# Finite electron extinction time in an electronegative afterglow

Let $n_{e0}$ be the electron density when the power of a pulsed electronegative plasma is switched off. Electrons attach at the constant rate $\nu_a$, and positive ions are lost to the walls at the constant rate $G$ per unit volume. The electrons then vanish at the finite time

$$t^*=\frac{1}{\nu_a}\ln\!\left(1+\frac{\nu_a n_{e0}}{G}\right),$$

and an ion–ion plasma remains. The premises are listed in the solution.

## Problem

An SF$_6$ plasma at 10 mTorr and a gas temperature of 300 K fills the gap $L$ = 5 cm between two wide parallel plates. Loss to the side walls is neglected. The power is switched off at $t=0$ for 50 µs. The data of this model discharge are:

| Quantity | Value |
|---|---|
| positive-ion density at $t=0$, $n_{+0}$ | 10¹¹ cm$^{-3}$ |
| electron density at $t=0$, $n_{e0}$ | 10¹⁰ cm$^{-3}$ |
| positive-ion flux to each plate at $t=0$, $\Gamma$ | 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| attachment coefficient, $k_a$ (assumed) | 10⁻⁹ cm$^3$ s$^{-1}$ |
| ion–ion recombination coefficient, $k_r$ (assumed) | 10⁻⁷ cm$^3$ s$^{-1}$ |

The neutral gas is taken as undissociated SF$_6$.

(a) With the wall loss held at its initial value, when do the electrons vanish, and how much of the off-time remains?

(b) Which shares of the initial electrons are lost to the walls and to attachment?

(c) Now let the wall loss fall in proportion to the positive-ion density. Between which limits does the extinction time lie?

## Solution

### Answers

(a) The electrons vanish at $t^*$ = 6.84 µs, which leaves 43.2 µs of the off-time without electrons.

(b) The walls take 27.4 % of the initial electrons and attachment takes 72.6 %.

(c) The extinction time lies between 6.84 µs and 7.03 µs.

These are results of the model with its assumed coefficients.

### Premises

All densities are volume averages, and all ions carry a single charge.

1. For $t>0$ there is no ionisation and no detachment.
2. The plasma is quasi-neutral: $n_+=n_e+n_-$.
3. While electrons are present, the plasma potential keeps negative ions from the walls.
4. The attachment rate $\nu_a=k_a n_g$ is constant, where $n_g$ is the gas density.
5. In parts (a) and (b), $G$ is constant.

### Derivation of the extinction time

Let $R$ be the rate of ion–ion recombination per unit volume. The two ion balances are

$$\frac{dn_+}{dt}=-G-R,\qquad \frac{dn_-}{dt}=\nu_a n_e-R .$$

Subtracting the second from the first and using $n_e=n_+-n_-$ gives

$$\frac{dn_e}{dt}=-\nu_a n_e-G .$$

Recombination cancels, because it removes one ion of each sign. The term $-G$ is the electron loss to the walls: it equals the positive-ion loss, since no negative ions arrive there.

Multiplication by $e^{\nu_a t}$ turns the left side and the attachment term into one derivative:

$$\frac{d}{dt}\left(n_e e^{\nu_a t}\right)=-G\,e^{\nu_a t}.$$

Integration from $0$ to $t$ yields

$$n_e(t)=\left(n_{e0}+\frac{G}{\nu_a}\right)e^{-\nu_a t}-\frac{G}{\nu_a}.$$

Setting $n_e(t^*)=0$ gives $e^{\nu_a t^*}=1+\nu_a n_{e0}/G$, whose logarithm is the stated formula.

Two limits follow. For $\nu_a\to0$ the time tends to $n_{e0}/G$, the time for the walls alone to remove the electrons. For $G\to0$ it grows without bound, because attachment alone gives an exponential decay that never reaches zero.

### The change to an ion–ion plasma

At $t^*$ the density $n_e$ reaches zero with the slope $-G$. If negative ions still stayed away from the walls, $n_e$ would become negative. Premise 3 therefore ends at $t^*$. With no source of electrons, $n_e$ stays at zero and $n_+=n_-$. Equality of the two densities at all later times requires equal wall losses of positive and negative ions. The negative ions thus take over the charge balance at the walls from the electrons.

### Part (a): numbers

The ideal-gas law gives the gas density from the pressure $p$ = 1.33 Pa:

$n_g=p/(k_BT_g)$ = 3.22 × 10¹⁴ cm$^{-3}$.

The attachment rate is

$\nu_a=k_a n_g$ = 3.22 × 10⁵ s$^{-1}$.

Two plates of area $A$ receive $2\Gamma A$ ions per unit time from the volume $AL$, so

$G=2\Gamma/L$ = 4.00 × 10¹⁴ cm$^{-3}$ s$^{-1}$.

The initial attachment loss per unit volume is

$\nu_a n_{e0}$ = 3.22 × 10¹⁵ cm$^{-3}$ s$^{-1}$.

The ratio of the two losses is dimensionless:

$x=\nu_a n_{e0}/G$ = 8.05.

Hence

$t^*=\ln(1+x)/\nu_a$ = 2.20 / (3.22 × 10⁵ s$^{-1}$) = 6.84 µs.

How does a constant wall loss change the exponential decay by attachment? The plot shows $n_e/n_{e0}$ with the wall loss and for attachment alone, with $\nu_a$ = 3.22 × 10⁵ s$^{-1}$ and $G$ = 4.00 × 10¹⁴ cm$^{-3}$ s$^{-1}$ held fixed. With the wall loss the density reaches zero at $t^*$ and stays there, whereas attachment alone would still leave 11.1 % of the electrons at that time.

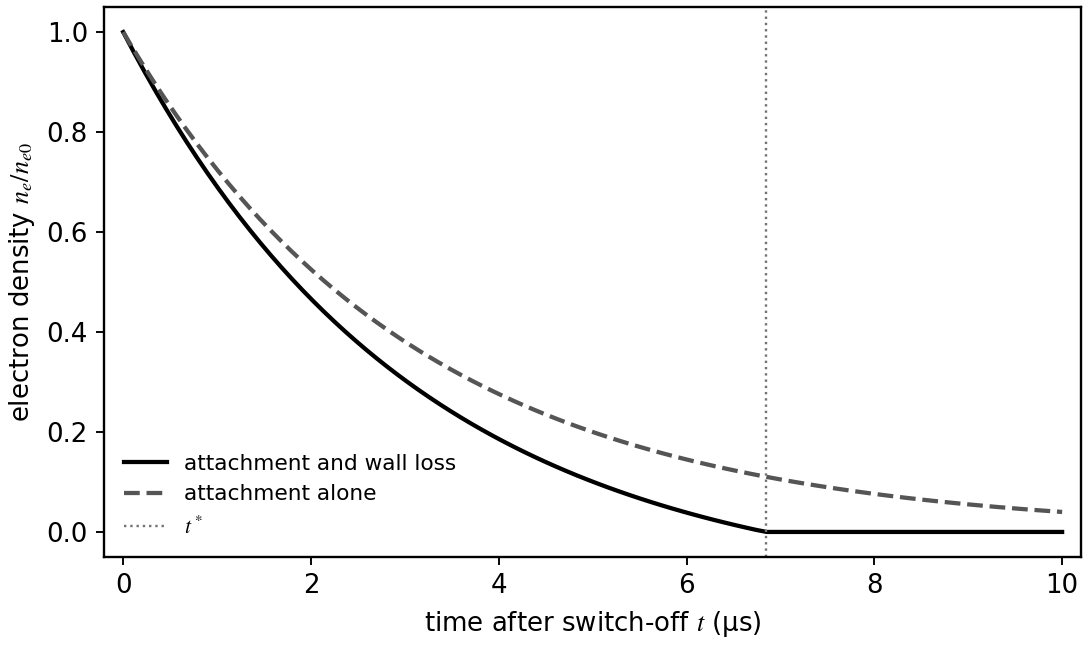

The table compares the solution with attachment alone, $n_{e0}e^{-\nu_a t}$.

| $t$ (µs) | $n_e$ (cm$^{-3}$) | attachment alone (cm$^{-3}$) |
|---|---|---|
| 1.71 | 5.24 × 10⁹ | 5.77 × 10⁹ |
| 3.42 | 2.50 × 10⁹ | 3.32 × 10⁹ |
| 5.13 | 9.13 × 10⁸ | 1.92 × 10⁹ |
| 6.84 | 0 | 1.11 × 10⁹ |

### Part (b): where the electrons go

Up to $t^*$ the walls receive $Gt^*$ electrons per unit volume. Their share of the initial density is

$$\frac{Gt^*}{n_{e0}}=\frac{\ln(1+x)}{x}.$$

Here $Gt^*$ = 2.74 × 10⁹ cm$^{-3}$, which is 27.4 % of $n_{e0}$. The integrated electron balance assigns the rest to attachment:

$$\int_0^{t^*}\nu_a n_e\,dt=n_{e0}-Gt^* .$$

This is 7.26 × 10⁹ cm$^{-3}$, or 72.6 %.

### Part (c): a falling wall loss

Premise 5 is replaced by $G(t)=w\,n_+(t)$ with constant $w$, and recombination is written as $R=k_r n_+n_-$. The initial loss $G_0$ is the value of $G$ from part (a), so

$w=G_0/n_{+0}$ = 4000 s$^{-1}$.

The positive-ion density cannot rise, and $n_-\le n_+\le n_{+0}$. Therefore

$$\frac{dn_+}{dt}=-(w+k_r n_-)\,n_+\ \ge\ -\lambda n_+,\qquad \lambda=w+k_r n_{+0},$$

and the wall loss is bounded on both sides:

$$G_0e^{-\lambda t}\le G(t)\le G_0 .$$

With a time-dependent loss, the integrated electron balance puts the extinction time $t_e$ at

$$\int_0^{t_e}G(t)\,e^{\nu_a t}\,dt=n_{e0}.$$

A larger $G(t)$ reaches the value $n_{e0}$ sooner. The upper bound on $G$ thus gives the earliest time, $t^*$. The lower bound gives the latest time, which for $\nu_a>\lambda$ is

$$t_{\max}=\frac{1}{\nu_a-\lambda}\ln\!\left(1+\frac{(\nu_a-\lambda)n_{e0}}{G_0}\right).$$

The data give $\lambda$ = 14000 s$^{-1}$, which is below $\nu_a$, and $t_{\max}$ = 7.03 µs. The extinction time therefore exceeds $t^*$ by at most 2.7 %.